## Ion-beam ripples: wavelength and growth rate

**Conventions.** The mean surface is horizontal and $h(x,y,t)$ is its height, positive away from the solid. Ions travel along $(\sin\theta,0,-\cos\theta)$, so $\theta$ is measured from the mean surface normal. The flux $J$ counts ions per unit time and per unit area perpendicular to the beam. Subscripts on $h$ denote derivatives. Slopes are small, and everything is kept to first order in the ripple amplitude. Two processes move the surface: sputtering and thermal surface diffusion.

### Problem 1. Sputtering of a rippled surface

An ion deposits its energy in an isotropic Gaussian of width $\sigma$, centred a distance $a$ beyond the impact point along the beam. The local erosion speed is proportional to the energy density arriving at the surface. Find the sputtering contribution to the growth rate of a ripple with wave vector $(k_x,k_y)$, and expand it to second order in the wave vector.

**Solution.** Consider the erosion at a surface point $O$. Let $(x,y)$ be the horizontal position of an impact relative to $O$, and let $\eta(x,y)$ be its height relative to $O$. A surface element above $dx\,dy$ receives $J(\cos\theta+\eta_x\sin\theta)\,dx\,dy$ ions per unit time. The squared distance from $O$ to the centre of the deposited energy is
$$
(x+a\sin\theta)^2+y^2+(\eta-a\cos\theta)^2 .
$$
The erosion speed is therefore
$$
V\propto J\int\!\!\int(\cos\theta+\eta_x\sin\theta)\,
e^{-[(x+a\sin\theta)^2+y^2+(\eta-a\cos\theta)^2]/2\sigma^2}\,dx\,dy .
$$

For a flat surface, $\eta=0$, and the integral is proportional to $\cos\theta\,e^{-a^2\cos^2\theta/2\sigma^2}$. With $\Omega$ the atomic volume and $Y_0$ the yield in atoms per ion at normal incidence, this gives
$$
V_0=\Omega JY\cos\theta,\qquad Y=Y_0\,e^{a^2\sin^2\theta/2\sigma^2}.
$$

To first order in $\eta$, the exponential acquires the factor $1+a\eta\cos\theta/\sigma^2$. Hence
$$
V=\Omega JY\left\langle\cos\theta+\eta_x\sin\theta+\frac{a\cos^2\theta}{\sigma^2}\,\eta\right\rangle ,
$$
where the average is over a normalized Gaussian of variance $\sigma^2$ in each direction, with mean $x=-a\sin\theta$ and mean $y=0$.

Let the height perturbation be proportional to $e^{i(k_xx+k_yy)+\omega t}$. Relative to $O$, $\eta$ is then proportional to $e^{i(k_xx+k_yy)}-1$. The required average is
$$
\langle e^{i(k_xx+k_yy)}\rangle=g\,e^{-ik_xa\sin\theta},\qquad
g=e^{-(k_x^2+k_y^2)\sigma^2/2}.
$$
Since $h_t=-V$ to first order in the slope, the real part of $\omega$ is
$$
r_{\rm sp}=\Omega JY\left[\frac{a\cos^2\theta}{\sigma^2}\bigl(1-g\cos(k_xa\sin\theta)\bigr)-k_x\sin\theta\;g\sin(k_xa\sin\theta)\right].
$$
The imaginary part of $\omega$ moves the ripple sideways without changing its amplitude.

Expansion to second order gives $r_{\rm sp}=S_xk_x^2+S_yk_y^2$, with
$$
S_x=\Omega JYa\left[\frac{\cos^2\theta}{2}+\frac{a^2\sin^2\theta\cos^2\theta}{2\sigma^2}-\sin^2\theta\right],
\qquad
S_y=\Omega JYa\,\frac{\cos^2\theta}{2}.
$$
In real space these terms are $-S_xh_{xx}-S_yh_{yy}$. If $S_x>0$, the coefficient $\nu=-S_x$ of $h_{xx}$ is negative: a trough, where $h_{xx}>0$, erodes faster than a crest, and the ripple grows.

### Problem 2. Smoothing by surface diffusion

The surface energy per area, $\gamma$, is isotropic. Mobile surface atoms have areal density $n$ and diffusivity $D=D_0e^{-E/k_BT}$. Find their contribution to $h_t$.

**Solution.** To second order in slope, the excess surface energy is
$$
\mathcal E=\frac{\gamma}{2}\int\!\!\int(h_x^2+h_y^2)\,dx\,dy .
$$
Integration by parts, with periodic boundaries, gives
$$
\delta\mathcal E=-\gamma\int\!\!\int\nabla^2h\;\delta h\,dx\,dy .
$$
Adding one atom adds a volume $\Omega$, so its chemical potential relative to a flat surface is
$$
\mu=-\gamma\Omega\nabla^2h .
$$
The Nernst–Einstein relation for the atom current, followed by conservation of atoms, gives
$$
\mathbf j=-\frac{Dn}{k_BT}\nabla\mu,\qquad h_t=-\Omega\,\nabla\!\cdot\mathbf j .
$$
Substituting $\mu$ yields
$$
h_t=-K\nabla^4h,\qquad K=\frac{D_0e^{-E/k_BT}\,n\gamma\Omega^2}{k_BT}.
$$
A mode of wave number $k$ decays at the rate $Kk^4$, since $\nabla^4$ multiplies it by $k^4$.

### Problem 3. The fastest-growing ripple

Combine the two processes for $S_x>S_y$ and $S_x>0$. Find the orientation, wavelength and amplitude growth rate of the fastest-growing mode.

**Solution.** Write $k^2=k_x^2+k_y^2$. The second-order sputtering term and the diffusion term give
$$
r=S_xk_x^2+S_yk_y^2-Kk^4 .
$$
At fixed $k$, the condition $S_x>S_y$ makes $r$ largest for $k_y=0$. The selected wave vector therefore lies along the horizontal projection of the beam, and the crests are perpendicular to that projection.

With $|\nu|=S_x$, and with the mean recession and sideways motion removed, the equation for these modes is
$$
h_t=-|\nu|h_{xx}-Kh_{xxxx}.
$$
Its growth rate follows by completing the square:
$$
r(k)=|\nu|k^2-Kk^4=\frac{\nu^2}{4K}-K\left(k^2-\frac{|\nu|}{2K}\right)^2 .
$$
The squared term vanishes at $k_*^2=\tfrac12|\nu|/K$. Hence
$$
\boxed{\;\lambda_*=2\pi\sqrt{\frac{2K}{|\nu|}},\qquad r_*=\frac{\nu^2}{4K}\;}
$$
The amplitude grows as $e^{r_*t}$, and its square grows as $e^{2r_*t}$. Modes with $k^2>|\nu|/K$ decay.

### Problem 4. Recovering the coefficients

Suppose $\lambda_*$ and $r_*$ are known. Find $|\nu|$ and $K$. Then find how $\lambda_*$ and $r_*$ depend on ion flux when $K$, $Y_0$, $a$ and $\sigma$ do not depend on it.

**Solution.** Multiplying $r_*$ by $\lambda_*^2=8\pi^2K/|\nu|$ eliminates $K$:
$$
r_*\lambda_*^2=2\pi^2|\nu|,\qquad |\nu|=\frac{r_*\lambda_*^2}{2\pi^2}.
$$
Substitution into $K=|\nu|\lambda_*^2/8\pi^2$ gives
$$
K=\frac{r_*\lambda_*^4}{16\pi^4}.
$$
The wavelength alone fixes the ratio $K/|\nu|$; the growth rate supplies the second relation needed to separate the coefficients.

Problem 1 gives $|\nu|\propto J$. At fixed $K$, it follows that
$$
\lambda_*\propto J^{-1/2},\qquad r_*\propto J^2 .
$$
The flat-surface erosion speed obeys $V_0\propto J$, so the depth removed during one e-folding of the amplitude, $V_0/r_*$, is proportional to $J^{-1}$.

### Problem 5. A model germanium surface under krypton ions

Krypton ions strike a model germanium surface at $\theta=$ 30° with flux $J=$ 10¹⁵ cm⁻² s⁻¹. The surface temperature is 600 K. The assumed parameters are:

| Quantity | Assumed value |
|---|---:|
| Energy depth $a$ | 2 nm |
| Energy width $\sigma$ | 1 nm |
| Normal-incidence yield $Y_0$ | 1.5 |
| Atomic volume $\Omega$ | 0.023 nm³ |
| Surface energy $\gamma$ | 1 J/m² |
| Mobile-atom density $n$ | 7 nm⁻² |
| Diffusion prefactor $D_0$ | 10⁻³ cm²/s |
| Activation energy $E$ | 1 eV |

Find the ripple orientation, wavelength and growth rate. Check the second-order expansion of the sputtering term. Then repeat the calculation at 650 K, with the flux and the other parameters unchanged.

**Solution.** The yield at the stated angle is $Y=$ 2.47. Problem 1 gives
$$
S_x-S_y=\Omega JYa\sin^2\theta\left(\frac{a^2\cos^2\theta}{2\sigma^2}-1\right).
$$
The numerical coefficients are $S_x=$ 0.569 nm²/s and $S_y=$ 0.427 nm²/s. Thus $S_x>S_y>0$, and the ripple wave vector lies along the projected beam direction.

Problem 2 gives $K=$ 178 nm⁴/s. The boxed formulas then give

- wavelength $\lambda_*=$ 157 nm;
- amplitude growth rate $r_*=$ 4.54 × 10⁻⁴ s⁻¹;
- e-folding time $1/r_*=$ 2200 s.

The mean surface recedes at $V_0=$ 0.493 nm/s, so it loses 1080 nm during one e-folding time.

The plot below shows the growth rate $r=S_xk_x^2+S_yk_y^2-Kk^4$ for wave vectors along the projected beam ($k_y=0$) and perpendicular to it ($k_x=0$), at 600 K, $\theta=$ 30° and the stated flux. The curve along the projected beam has the higher maximum, at $k_*=$ 0.0400 nm⁻¹, which sets both the orientation and the wavelength of the ripple. At larger $k$ surface diffusion prevails, and both curves fall below zero.

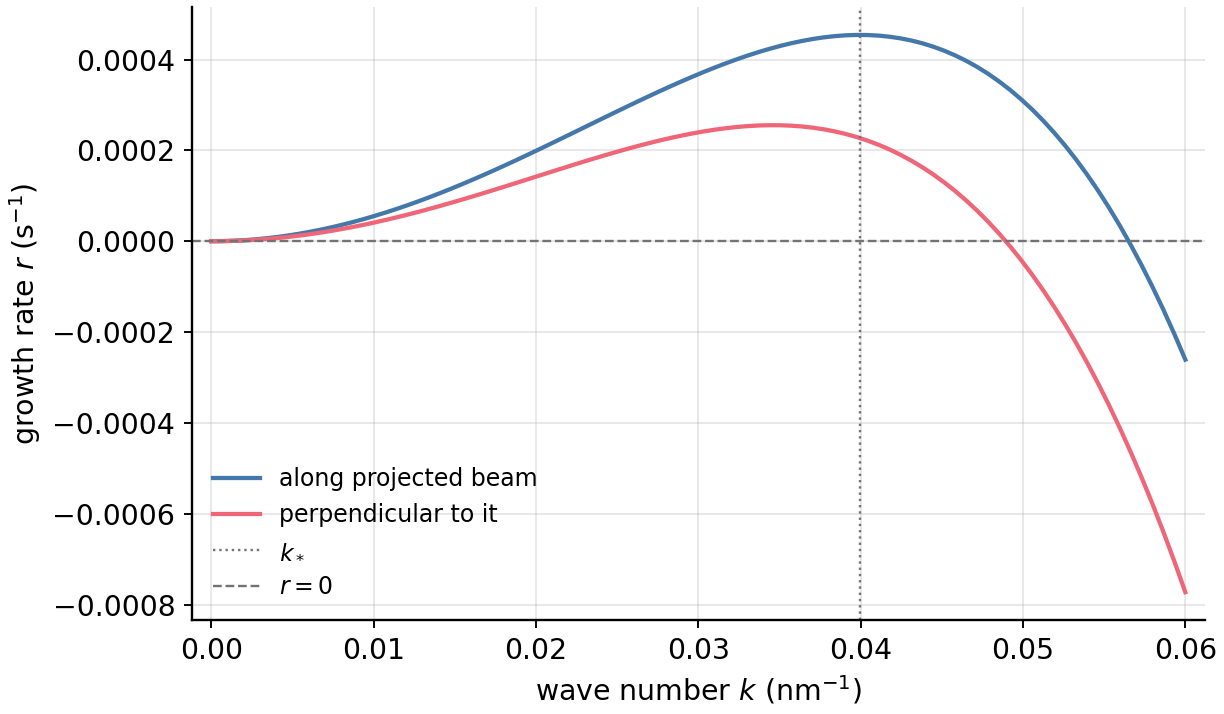

The expansion is checked by maximizing $r_{\rm sp}(k_x,0)-Kk_x^4$ with the full expression for $r_{\rm sp}$ from Problem 1. The resulting wavelength differs from that of the boxed formula by 0.047%. For this model, $ak_*=$ 0.0799.

For the temperature change, differentiation of $K$ gives
$$
\frac{d\ln K}{dT}=\frac{1}{T}\left(\frac{E}{k_BT}-1\right).
$$
Here $E>k_BT$ throughout the interval, so heating increases $K$. The coefficient $|\nu|$ is unchanged by the stated premises, so the wavelength rises as $K^{1/2}$ and the growth rate falls as $K^{-1}$:

| Temperature (K) | $K$ (nm⁴/s) | $\lambda_*$ (nm) | $r_*$ (s⁻¹) |
|---:|---:|---:|---:|
| 600 | 178 | 157 | 4.54 × 10⁻⁴ |
| 650 | 728 | 318 | 1.11 × 10⁻⁴ |

Heating multiplies the wavelength by 2.02 and the growth rate by 0.245. The product $r_*\lambda_*^2$ stays fixed, as Problem 4 requires at constant $|\nu|$. These values belong to the model defined by the assumed parameters.